# Facet phase and single-mode yield of a DFB laser with one coated facet

A distributed-feedback (DFB) laser with a high-reflection (HR) rear facet and an antireflection (AR) front facet has one uncontrolled parameter: the position of the rear facet within a grating period. This position sets the phase between mirror and grating, and with it the threshold gains of the modes. The derivation below leads from the wave equation to the fraction of facet positions that meet a required gain margin.

## 1. Premises and conventions

1. The guided mode has a scalar amplitude $E(z)e^{i\omega t}$ in $0\le z\le L$. The coated rear facet is at $z=0$. The front facet at $z=L$ reflects nothing.
2. The amplitude obeys
$$E''+\left[(\beta+i\alpha)^2+4\kappa\beta\cos(2\beta_0z+\theta)\right]E=0 .$$
Without the grating, the forward wave is $e^{(\alpha-i\beta)z}$. Thus $\alpha$ is the net **amplitude** gain per length, and the net **power** gain is $2\alpha$. The coupling coefficient $\kappa>0$ is real, which means pure index coupling.
3. The grating period is $\Lambda=\pi/\beta_0$, and the detuning is $\delta=\beta-\beta_0$. The quantities $\alpha$, $|\delta|$ and $\kappa$ are small compared with $\beta_0$.
4. At a given pump level all compared modes have the same net material and waveguide gain. The mode that needs the smallest $\alpha$ therefore lases first.
5. The facet position is uniformly distributed over a whole number of grating periods. The values of $\kappa$, $L$ and the mirror reflectivity are the same for all devices.

## 2. Coupled-mode equations

Write the field as a forward and a backward wave with slowly varying amplitudes:
$$E=R(z)e^{-i\beta_0z}+S(z)e^{i\beta_0z}.$$

Premise 3 permits three simplifications: $R''$ and $S''$ are dropped, $(\beta+i\alpha)^2-\beta_0^2$ becomes $2\beta_0(\delta+i\alpha)$, and $\beta$ in the grating term becomes $\beta_0$.

The grating term multiplies the backward wave by
$$2\kappa\beta_0\left[e^{i(2\beta_0z+\theta)}+e^{-i(2\beta_0z+\theta)}\right].$$
Its second part turns $e^{i\beta_0z}$ into $e^{-i\beta_0z}$ and feeds the forward wave. The first part gives $e^{3i\beta_0z}$, which averages out over a period and is dropped. The forward wave is treated in the same way.

Collecting the factors of $e^{-i\beta_0z}$ gives
$$-2i\beta_0R'+2\beta_0(\delta+i\alpha)R+2\kappa\beta_0e^{-i\theta}S=0 .$$
Collecting those of $e^{i\beta_0z}$ gives
$$2i\beta_0S'+2\beta_0(\delta+i\alpha)S+2\kappa\beta_0e^{i\theta}R=0 .$$

Set $S=e^{i\theta}\tilde S$ and solve for the derivatives:
$$R'=(\alpha-i\delta)R-i\kappa\tilde S,\qquad \tilde S'=i\kappa R-(\alpha-i\delta)\tilde S .$$
The grating phase $\theta$ has left the equations and will return at the mirror.

## 3. Reflection from the grating

In matrix form the equations read
$$\frac{d}{dz}\begin{pmatrix}R\\ \tilde S\end{pmatrix}=M\begin{pmatrix}R\\ \tilde S\end{pmatrix},\qquad M=\begin{pmatrix}\alpha-i\delta&-i\kappa\\ i\kappa&-(\alpha-i\delta)\end{pmatrix}.$$

Squaring the matrix gives $M^2=\gamma^2\mathbf 1$ with
$$\gamma^2=(\alpha-i\delta)^2+\kappa^2 .$$
The exponential series therefore sums to
$$e^{-ML}=\cosh(\gamma L)\,\mathbf 1-\frac{\sinh(\gamma L)}{\gamma}M .$$

At the AR facet nothing enters from outside, so $\tilde S(L)=0$. Choose $R(L)=1$ and propagate back to $z=0$:
$$R(0)=\cosh\gamma L-\frac{\alpha-i\delta}{\gamma}\sinh\gamma L,\qquad \tilde S(0)=-\frac{i\kappa}{\gamma}\sinh\gamma L .$$

Their ratio is the grating reflection seen from the rear facet:
$$r_g=\frac{\tilde S(0)}{R(0)}=\frac{-i\kappa\sinh\gamma L}{\gamma\cosh\gamma L-(\alpha-i\delta)\sinh\gamma L}.$$

## 4. The lasing condition

The coated facet turns the backward wave into the forward wave:
$$R(0)=r_fe^{i\varphi_m}S(0),\qquad 0<r_f\le1 .$$
Insert $S(0)=e^{i\theta}r_gR(0)$ and divide by $R(0)$:
$$\boxed{\,r_fe^{i\varphi}r_g=1,\qquad \varphi=\theta+\varphi_m\,}$$

Moving the facet by a distance $d$ relative to the grating changes $\theta$ by $2\beta_0d=2\pi d/\Lambda$. One grating period of facet position thus covers one full turn of $\varphi$. By premise 5, $\varphi$ is uniformly distributed over $2\pi$.

For the following steps use the pure numbers
$$x=\alpha L-i\delta L,\quad K=\kappa L,\quad g=\gamma L=\sqrt{x^2+K^2},\quad v=\varphi-\frac{\pi}{2}.$$
Since $-ie^{i\varphi}=e^{iv}$, the lasing condition becomes
$$\frac{g\coth g-x}{K}=r_fe^{iv}. \tag{A}$$

## 5. Two special facet phases

### The phase $v=0$: a mode at the Bragg condition

Look for a solution of (A) with $\delta=0$, so that $x$ is real and positive.

- At $x=0$ the left side of (A) is $\coth K>1\ge r_f$.
- For $x\to\infty$ it tends to zero, because $g\coth g-x=K^2/(g+x)+2g/(e^{2g}-1)$.
- Its numerator has the derivative
$$\frac{\sinh g\cosh g-g}{\sinh^2g}\,\frac{x}{g}-1 .$$
The first fraction is positive because $\sinh 2g>2g$. It is below 1 because $\sinh g\cosh g-\sinh^2g=(1-e^{-2g})/2<g$. Since also $x/g<1$, the derivative is negative.

The left side therefore falls through $r_f$ exactly once. For every $K$ and $r_f$ there is one mode at $\delta=0$.

For $r_f=1$ this mode belongs to a longer laser. Replace the mirror by a mirror image of the grating, so that the structure extends from $-L$ to $L$ with the profile $\cos(2\beta_0|z|+\varphi)$. Seen from the centre, each half reflects with $e^{i\varphi}r_g$. The round-trip condition is
$$\left(e^{i\varphi}r_g\right)^2=1 .$$
The solutions with $e^{i\varphi}r_g=+1$ are those of the HR/AR laser.

At the centre the grating phase jumps by $2\varphi$. For $v=0$, or $\varphi=\pi/2$, the jump is $\pi$. This is half a grating period, or a quarter of the wavelength in the waveguide. The device then reproduces the Bragg mode of a quarter-wave-shifted laser of length $2L$.

Its threshold has a simple form for strong coupling. With $r_f=1$ and $v=0$, equation (A) reads $g=(x+K)\tanh g$. Squaring and using $\tanh^2g=1-\operatorname{sech}^2g$ gives
$$2xK=(x+K)^2\operatorname{sech}^2g .$$

Put $y=x/K$, so that
$$\frac{2y}{(1+y)^2}=\operatorname{sech}^2\!\left(K\sqrt{1+y^2}\right).$$
For $y\ge1$ the left side is at least $1/(2y)$, while the right side is at most $4e^{-2Ky}$. At large $K$ this excludes $y\ge1$. For $y<1$ the left side is at least $y/2$, hence $y\le8e^{-2K}$. Both $y$ and $g-K$ then vanish as $K\to\infty$, and $\operatorname{sech}^2g$ approaches $4e^{-2K}$. To leading order,
$$\alpha\simeq2\kappa e^{-2\kappa L}\qquad(r_f=1,\ v=0,\ \kappa L\to\infty).$$

### The phase $v=\pi$: two equal thresholds

At $v=\pi$ the right side of (A) is $-r_f$. For real $x$ the left side is positive, so no mode exists at $\delta=0$.

The left side of (A) takes the complex-conjugate value when $x$ is replaced by $x^*$. Since $-r_f$ is real, every solution $\alpha L-i\delta L$ has a partner $\alpha L+i\delta L$. The modes come in pairs on opposite sides of the Bragg condition with the same threshold. The gain margin at this facet phase is zero.

## 6. From thresholds to yield

Start at the Bragg mode and follow the solution of (A) continuously while $v$ runs through all real values. Call its threshold $A(v)=\alpha L$. Conjugation turns $v$ into $-v$ and leaves $\alpha$ unchanged, so $A(-v)=A(v)$.

One further premise orders the modes:

6. This family contains all modes, and $A(v)$ rises with $|v|$.

A given facet fixes $v$ up to multiples of $2\pi$. Choose $-\pi<v\le\pi$. The modes of this device carry the labels $v,\ v\pm2\pi,\ v\pm4\pi,\dots$ The smallest magnitude is $|v|$, and the next is $2\pi-|v|$. The margin in net power gain between the first two modes is
$$\Delta G(v)=\frac{2}{L}\left[A(2\pi-|v|)-A(|v|)\right]. \tag{B}$$

As $|v|$ grows from 0 to $\pi$, the first term falls and the second rises. The margin therefore decreases from its maximum at $v=0$ to zero at $|v|=\pi$.

For a required margin $G_0$ between these limits there is one phase $v_c$ with $\Delta G(v_c)=G_0$. Devices with $|v|<v_c$ pass. Because $v$ is uniformly distributed over $2\pi$, the yield is
$$\boxed{\,Y=\frac{2v_c}{2\pi}=\frac{v_c}{\pi}\,}$$
In terms of position, the passing facets lie in one interval of width $Y\Lambda$ per grating period.

## 7. Illustration: cascade laser with a gold-coated rear facet

Consider a model quantum cascade laser of length 1.5 mm, emitting at a vacuum wavelength of 8000 nm. The required margin in net power gain is 2 cm⁻¹. The following parameters are assumed:

- coupling coefficient $\kappa$ = 10 cm⁻¹
- power reflectivity of the gold-coated facet $r_f^2$ = 0.95
- effective index $n_{\rm eff}$ = 3.2

**Step 1: scaled quantities.** The coupling strength is $K=\kappa L$ = 1.50, and the mirror amplitude is $r_f$ = 0.975. The required difference in $\alpha L$ is $G_0L/2$ = 0.150.

**Step 2: critical phase.** The unknowns are the two complex values $x_1$ and $x_2$ and the real phase $v_c$. Both $x_1$ and $x_2$ satisfy (A) at $v=v_c$, and their real parts differ by $G_0L/2$. The numerical solution of these conditions together gives $v_c$ = 2.42 rad.

**Step 3: order of the thresholds.** The table lists solutions along the family of modes. Negative labels have the same $\alpha L$ and the opposite sign of $\delta L$.

| Label $v/\pi$ | $\delta L$ | $\alpha L$ | Role |
|---|---|---|---|
| 0 | 0 | 0.206 | lasing mode at the best phase |
| 0.771 | 2.62 | 0.447 | lasing mode at the critical phase |
| 1 | 2.91 | 0.529 | one of two equal modes at the worst phase |
| 1.23 | 3.13 | 0.597 | second mode at the critical phase |
| 2 | 3.91 | 0.809 | second mode at the best phase |

The thresholds rise from row to row, in agreement with premise 6 at these points. Between and beyond them the premise is assumed for this model.

The height difference between the lowest and the next marked mode is large at the best facet phase, smaller at the critical phase, and zero at the worst phase. The markers show the tabulated modes with the signs of $\delta L$ that belong to $v=0$, $v_c$ and $\pi$. The curve through them gives $\alpha L$ against $\delta L$ for all facet phases, obtained from the modulus of (A) with $\kappa L$ = 1.50 and $r_f^2$ = 0.95 held fixed.

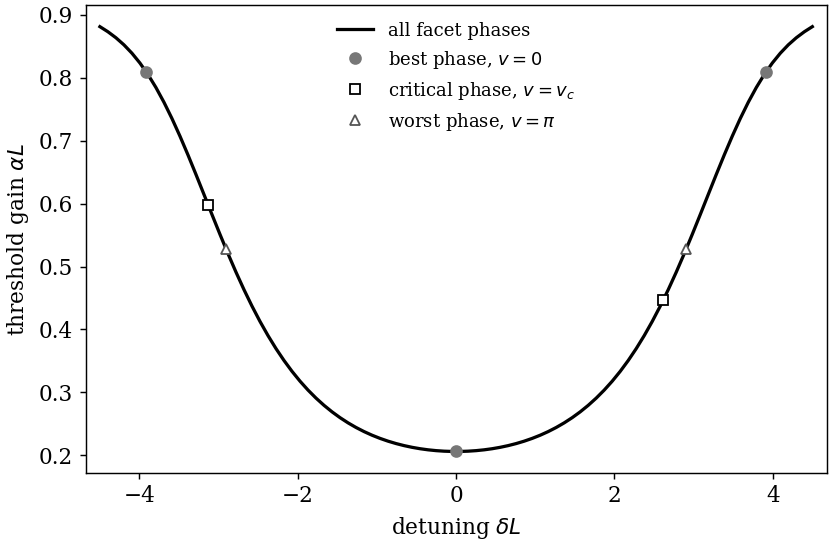

**Step 4: margin at the best phase.** Equation (B) at $v=0$ gives a margin of 8.04 cm⁻¹. This exceeds the required value, so a passing interval exists.

**Step 5: yield.** The single-mode yield is
$$Y=\frac{v_c}{\pi},$$
which is **77.1 %**.

**Step 6: facet position.** The grating period is $\Lambda=\lambda/(2n_{\rm eff})$ = 1250 nm. The passing interval is $Y\Lambda$ = 964 nm wide. The remaining 286 nm of each period are centred on the phase with two equal thresholds, and facets placed there miss the required margin.